Line-edge roughness sampled on a uniform mesh: recursion, autocorrelation and aliased spectrum

CONVENTIONS AND CLAIM

I describe one edge of a model copper interconnect by its displacement x(s) from a straight mean line, where s is the distance along the line. The target is a real, stationary Gaussian process with mean zero and autocovariance

R(s) = ⟨x(s′ + s) x(s′)⟩ = σ² exp(−|s|/Λ).

The brackets average over independent edges, σ is the rms displacement, Λ is the correlation length, and R(s)/σ² is the autocorrelation. The mesh nodes lie at s = nΔ, and I write x_n = x(nΔ) and R_m = ⟨x_(n+m) x_n⟩.

My spectra are two-sided in the angular wavenumber k, with the factor 1/(2π) in the inverse transform. For the continuous edge,

S(k) = ∫ R(s) e^(−iks) ds,   R(s) = ∫ S(k) e^(iks) dk/(2π),

with both integrals over the whole real line. For the sampled edge,

P(k) = Δ Σ_m R_m e^(−ikmΔ),   R_m = ∫ P(k) e^(ikmΔ) dk/(2π),

where m runs over all integers and the integral covers the base zone −π/Δ ≤ k ≤ π/Δ. P has the period 2π/Δ, and both S and P have the unit of a length cubed. Three abbreviations shorten the algebra:

b = Δ/Λ,   a = exp(−b),   q = kΔ.

Since Δ and Λ are positive and finite, 0 < a < 1.

The recursion is

x_0 = σ η,   x_(n+1) = a x_n + g ξ_n,   g = σ √(1 − a²),

where η and all the ξ_n are independent normal variables of mean 0 and variance 1. I claim three things.

(i) R_m = σ² a^|m| = σ² exp(−|m|Δ/Λ), which is the target autocovariance at every node separation.

(ii) P(k) = σ² Δ (1 − a²) / (1 − 2a cos(kΔ) + a²).

(iii) P(k) = Σ_j S(k + 2πj/Δ), with j over all integers and S(k) = 2σ²Λ/(1 + k²Λ²).

My numerical case has Λ = 10 nm, Δ = 5 nm and an assumed rms displacement σ = 2 nm. The recursion coefficient is then a = 0.6065 and the noise amplitude is g = 1.59 nm.

ROUTE 1: COVARIANCE FIRST, THEN FOLDING

Step 1, the variance. Every x_n is a linear combination of η and ξ_0 to ξ_(n−1). It therefore has mean zero and is independent of ξ_n. Squaring the recursion and averaging removes the cross term:

⟨x_(n+1)²⟩ = a² ⟨x_n²⟩ + σ²(1 − a²).

If ⟨x_n²⟩ = σ², the right side is a²σ² + σ² − a²σ² = σ². The draw x_0 = σ η supplies this value at n = 0, so by induction the variance is σ² at every node.

The initial draw is part of the claim. Subtracting σ² from both sides of the variance equation gives

⟨x_(n+1)²⟩ − σ² = a² (⟨x_n²⟩ − σ²).

An edge started at x_0 = 0 would therefore have the variance σ²(1 − a^(2n)) at node n. In my case that is 0.632 σ² at node 1, so such an edge is not stationary.

Step 2, the covariance. I apply the recursion m times, with m ≥ 1:

x_(n+m) = a^m x_n + g Σ_r a^(m−1−r) ξ_(n+r),   r = 0 to m − 1.

All the noise terms on the right carry an index of n or more, so they are independent of x_n. Multiplying by x_n and averaging leaves

R_m = a^m ⟨x_n²⟩ = σ² a^m.

For m = 0 this is the variance from step 1. Exchanging the two factors in the average gives R_(−m) = R_m. Hence R_m = σ² a^|m|, and a^|m| = exp(−|m|Δ/Λ) proves (i).

The nodes are jointly Gaussian, because they are linear combinations of independent normal variables. A Gaussian vector is fixed in law by its means and covariances. The recursion therefore reproduces the full joint distribution of the target edge at the nodes, in addition to its two-point function.

The same expansion shows that the mesh is consistent with its own coarsening. The noise sum has the variance

g² Σ_p a^(2p) = σ²(1 − a²)(1 − a^(2m))/(1 − a²) = σ²(1 − a^(2m)),   p = 0 to m − 1.

So m steps of length Δ have the law of one step of length mΔ, with a replaced by a^m. Two steps on my mesh give the coefficient 0.3679, which is exp(−2Δ/Λ).

Step 3, the discrete spectrum. I insert R_m in the definition of P and split the sum into m = 0, m > 0 and m < 0:

P/(σ²Δ) = 1 + a e^(−iq)/(1 − a e^(−iq)) + a e^(iq)/(1 − a e^(iq)).

Both geometric series converge because a < 1. The common denominator is

D = (1 − a e^(−iq))(1 − a e^(iq)) = 1 − 2a cos q + a².

The two fractions add up to

[a e^(−iq) − a² + a e^(iq) − a²]/D = (2a cos q − 2a²)/D.

Adding 1 = D/D gives the numerator 1 − 2a cos q + a² + 2a cos q − 2a² = 1 − a². This proves (ii).

Step 4, the continuous spectrum. R(s) is even, so its transform is

S(k) = 2σ² ∫ e^(−s/Λ) cos(ks) ds,   s from 0 to ∞.

The integral is the real part of 1/(1/Λ + ik), which equals Λ/(1 + k²Λ²). Hence S(k) = 2σ²Λ/(1 + k²Λ²), a Lorentzian.

Step 5, folding. The inverse transform at s = mΔ reads

R_m = ∫ S(k) e^(ikmΔ) dk/(2π)   over all k.

I cut the k axis into intervals of length 2π/Δ centred at 2πj/Δ, and I shift each interval back to the base zone. The shift multiplies the exponential by e^(2πijm) = 1. Therefore

R_m = ∫ A(k) e^(ikmΔ) dk/(2π)   over the base zone,   A(k) = Σ_j S(k + 2πj/Δ).

The sum and the integral may be exchanged because S is positive and integrable.

For k in the base zone and j ≠ 0, |k + 2πj/Δ| is at least (2|j| − 1)π/Δ. Since S(k) ≤ 2σ²/(Λk²), each such term is bounded by

2σ²Δ² / [Λ π² (2|j| − 1)²].

These bounds have a finite sum over j. The series for A thus converges uniformly, and A is continuous. P is continuous as well, because D ≥ (1 − a)² > 0. A and P are periodic, continuous, and have the same Fourier coefficients R_m, so they are the same function. This proves (iii) and completes the first route.

ROUTE 2: FILTER FIRST, THEN POLES

This route takes no result from route 1. It reads the recursion as a linear filter, obtains the covariance from a pole, and evaluates the sum over replicas in closed form.

Step 1, the stationary solution. I extend the noise to all integers n and define

x_n = g Σ_p a^p ξ_(n−1−p),   p = 0 to ∞.

The sum converges in mean square because Σ_p a^(2p) is finite. Separating the term p = 0 in x_(n+1) gives

x_(n+1) = g ξ_n + a g Σ_p a^p ξ_(n−1−p) = a x_n + g ξ_n,

so this sequence obeys the recursion. Its value x_0 is normal with mean zero and variance g²/(1 − a²) = σ². It contains noise with negative indices alone, so it is independent of ξ_0, ξ_1 and all later noise. These are the properties of the draw x_0 = σ η. From node 0 onward, the infinite-past sequence and the recursion started by that draw have the same joint law.

Step 2, the filter. The noise ξ_n has the covariance 1 at zero separation and 0 elsewhere, so its spectrum in my convention is the constant Δ. The filter has the frequency response

H(q) = g Σ_p a^p e^(−i(p+1)q) = g e^(−iq)/(1 − a e^(−iq)).

For a stationary input and absolutely summable filter coefficients, the output spectrum is |H|² times the input spectrum. Here Σ_p a^p is finite, so the condition holds, and

P = Δ g²/|1 − a e^(−iq)|² = σ²Δ(1 − a²)/(1 − 2a cos q + a²).

This is (ii).

Step 3, the covariance from a pole. With dk = dq/Δ the inverse transform becomes

R_m = σ²(1 − a²) ∫ e^(imq) / [(1 − a e^(−iq))(1 − a e^(iq))] dq/(2π),   q from −π to π.

I set z = e^(iq), so that dq = dz/(iz) and z runs once anticlockwise around the unit circle. The factor 1/z combines with 1 − a/z to give z − a:

R_m = σ²(1 − a²) (1/(2πi)) ∮ z^m / [(z − a)(1 − az)] dz.

For m ≥ 0 the sole pole inside the circle is z = a, since the other one lies at 1/a > 1. Its residue is a^m/(1 − a²). Hence R_m = σ² a^m, and the evenness of P in q extends this to σ² a^|m|. This is (i).

Step 4, the Lorentzian from a pole. I test S(k) = 2σ²Λ/(1 + k²Λ²) by inverting it. With κ = 1/Λ,

S(k) = 2σ²κ / [(k − iκ)(k + iκ)].

For s ≥ 0 I close the path of the inverse integral in the upper half-plane. There |e^(iks)| ≤ 1 and S falls as 1/|k|², so the arc contributes nothing in the limit of infinite radius. The pole k = iκ gives

(2πi/(2π)) · 2σ²κ e^(−κs)/(2iκ) = σ² e^(−s/Λ).

S is even, so negative s gives the same function of |s|. The Lorentzian is therefore the spectrum that belongs to the target autocovariance.

Step 5, the sum over replicas. In the scaled variables,

S(k + 2πj/Δ) = σ²Δ · 2b / [b² + (q + 2πj)²].

For any real u, partial fractions give

2b/(b² + u²) = i [1/(u + ib) − 1/(u − ib)].

I set u = q + 2πj and sum symmetrically from j = −J to J, with J → ∞. The partial-fraction series of the cotangent, summed in that order, is

Σ_j 1/(w + 2πj) = ½ cot(w/2),

for complex w that is no integer multiple of 2π. The points w = q ± ib satisfy this because b > 0. Therefore

Σ_j 2b/[b² + (q + 2πj)²] = (i/2) [cot((q + ib)/2) − cot((q − ib)/2)].

Next I use cot A − cot B = sin(B − A)/(sin A sin B) with A = (q + ib)/2 and B = (q − ib)/2. Here

sin(B − A) = sin(−ib) = −i sinh b,

sin A sin B = ½[cos(A − B) − cos(A + B)] = ½(cosh b − cos q).

The difference of cotangents is −2i sinh b/(cosh b − cos q). Multiplication by i/2 gives

Σ_j S(k + 2πj/Δ) = σ²Δ sinh b/(cosh b − cos q).

Finally I multiply numerator and denominator by 2a = 2e^(−b). Since 2a sinh b = 1 − a² and 2a cosh b = 1 + a², the result is

σ²Δ(1 − a²)/(1 − 2a cos q + a²),

which is the P of step 2. This proves (iii) and completes the second route.

NUMBERS FOR THE MODEL EDGE

With Λ = 10 nm, Δ = 5 nm and the assumed σ, the zone edge lies at k = π/Δ = 0.628 nm⁻¹. I evaluate (ii) and the single Lorentzian at three wavenumbers.

k = 0: P = 81.7 nm³, S = 80 nm³, P/S = 1.02.
k = π/(2Δ): P = 9.24 nm³, S = 7.36 nm³, P/S = 1.26.
k = π/Δ: P = 4.90 nm³, S = 1.98 nm³, P/S = 2.48.

The ratios do not depend on σ, which cancels. At the zone edge the replica j = −1 is evaluated at −π/Δ. By evenness it equals the unshifted term, and the other replicas are positive, so P exceeds 2S there.

The Lorentzian S(k) and its replica S(k − 2π/Δ) cross at the zone edge, where P(k) has its minimum. The three curves are drawn on a logarithmic scale for Λ = 10 nm, Δ = 5 nm and σ = 2 nm, with the zone edge π/Δ marked. Beyond it S keeps falling, while P rises again with the replica.

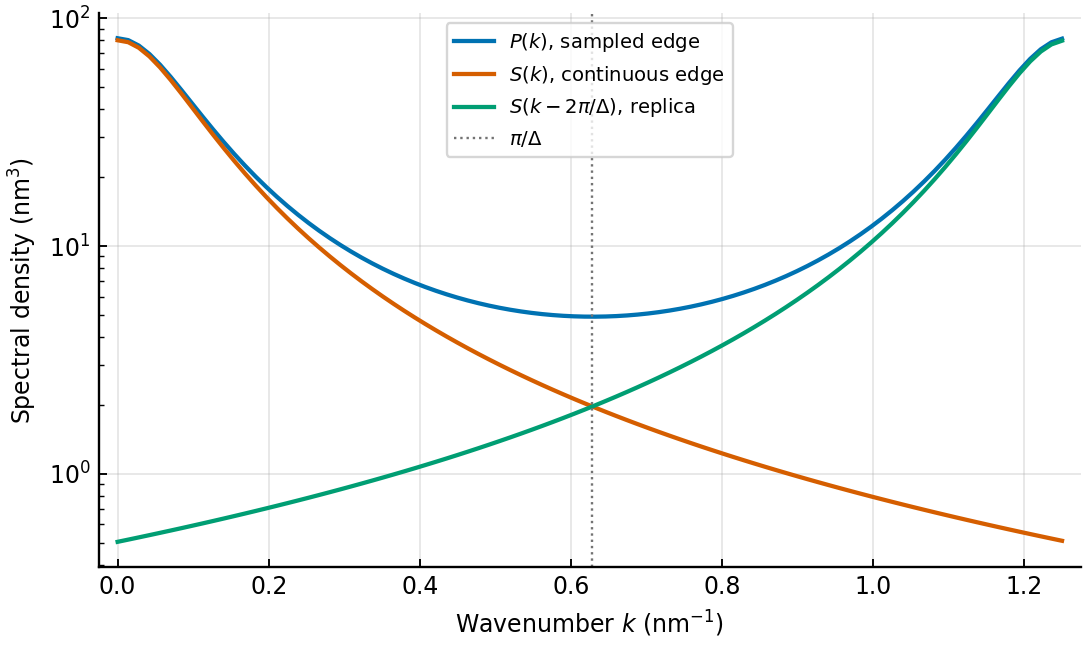

The excess P − S has a simple limit at fixed k when Δ → 0. Both b and q then vanish, and each replica with j ≠ 0 tends to σ²Δ · 2b/(4π²j²). With Σ 1/j² = π²/6 over positive j, the leading excess is

P − S ≈ σ²Δ · 2b · 2 · (π²/6)/(4π²) = σ²Δ²/(6Λ).

It does not depend on k. At k = 0 on my mesh this estimate is 1.67 nm³, and the full difference is 1.66 nm³.

Aliasing also accounts for the variance. The base-zone integral of P is R_0 = σ². The single Lorentzian, cut at the zone edge, gives

∫ S dk/(2π) = (2σ²/π) arctan(πΛ/Δ),

which is 0.900 σ² here. A stationary process whose spectrum is the cut Lorentzian therefore lacks the fraction 0.100 of the variance. The recursion keeps it, because the replicas carry the missing part back into the base zone.

WHAT EACH ROUTE ASSUMES

Shared premises. The mesh is uniform, Δ and Λ are positive and finite, and the target autocovariance is σ² exp(−|s|/Λ). The noise variables have mean zero and unit variance and are mutually uncorrelated, and x_0 has mean zero and variance σ² and is uncorrelated with the noise from ξ_0 onward. These second-moment properties suffice for (i), (ii) and (iii). Normality and independence enter when I claim the full joint law at the nodes.

Route 1. It starts at node 0 and needs no infinite past. The initial draw supplies stationarity through the induction in step 1. The spectrum needs a < 1 for the geometric series. The folding needs the Fourier inversion of R(s), a positive integrable S bounded by a constant over k², and the theorem that continuous periodic functions with equal Fourier coefficients coincide. It does not need the replica sum in closed form.

Route 2. It assumes noise extending to the infinite past and obtains stationarity from the convergent filter sum. The match at node 0 carries the result over to the recursion that starts there. It needs the filter theorem with absolutely summable coefficients, the residue theorem with a inside and 1/a outside the unit circle, and the partial-fraction series of the cotangent. The replica sum uses the two simple poles of the Lorentzian, so step 5 is tied to the exponential autocovariance.